A computer finds the energies of a band only at separate points in $k$. To turn these levels into a smooth density of states, each is replaced by a Gaussian. Here the band is a one-dimensional model, $\varepsilon=-W\cos k$, sampled at $N$ equally spaced points, and each Gaussian's standard deviation is $\alpha$ times the local level spacing. The figure shows the error this leaves at mid-band, at an energy halfway between two levels.

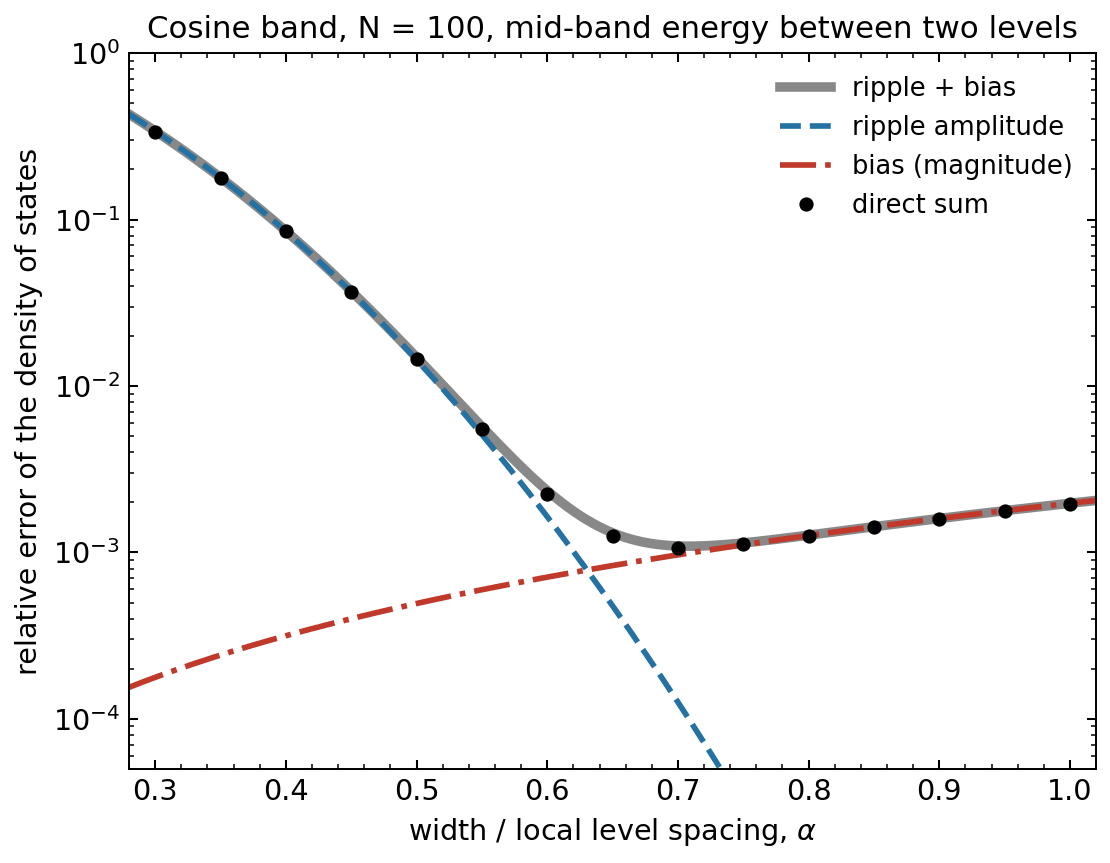

The horizontal axis is $\alpha$, from just below 0.3 to just above 1. The vertical axis is the relative error, on a logarithmic scale from 1 at the top to below $10^{-4}$.

A blue dashed curve, the ripple, starts at the upper left near 0.4. It plunges to the right, ever more steeply, and leaves through the bottom edge between $\alpha=0.7$ and 0.75. A red dash-dotted curve, the bias, starts far below it, between $10^{-4}$ and $2\times10^{-4}$, and climbs gently to the right edge. The two cross between $\alpha=0.6$ and 0.65.

A thick grey curve is their sum. It follows blue down, rounds a shallow valley near $\alpha=0.7$, then follows red up. Fifteen black dots, from adding up the Gaussians directly, lie along the grey curve.

**What it means**

The ripple is the dip left between neighbouring Gaussians. It depends only on how far they overlap, and therefore on $\alpha$ alone. The bias comes from smearing each level over a range of energies. For a symmetric Gaussian its leading part grows as the width squared, and the width is proportional to the grid step $h=2\pi/N$. At mid-band its magnitude is

$$b=\tfrac12\alpha^2h^2 .$$

So a dot where grey and red have merged should reveal the number of grid points. The dot at $\alpha=1$ stands at about $2\times10^{-3}$. It was found without this formula, yet the formula turns its height into

$$h\approx\sqrt{2\times0.002}\approx0.063,\qquad N=\frac{2\pi}{h}\approx100 .$$

That is the number in the figure's title. One number comes from counting points in $k$, the other from the height of an error in a density of states, and they agree.

The dot at $\alpha=0.6$ stands at nearly the same height, but would give fewer than 60 points. There grey runs well above red: most of the error is ripple, which holds no such count. Double $N$, and the red curve sinks to a quarter of its height while the blue one stays where it is. The crossing then slides down the blue curve, to the right: a finer grid calls for a slightly larger $\alpha$ if it is to give its best result here.

Now find the dot at $\alpha=0.5$, a little above the $10^{-2}$ line. Blue supplies nearly all of its height, so even a million grid points would leave this error almost unchanged. They would pack the dips closer in energy without making them relatively shallower.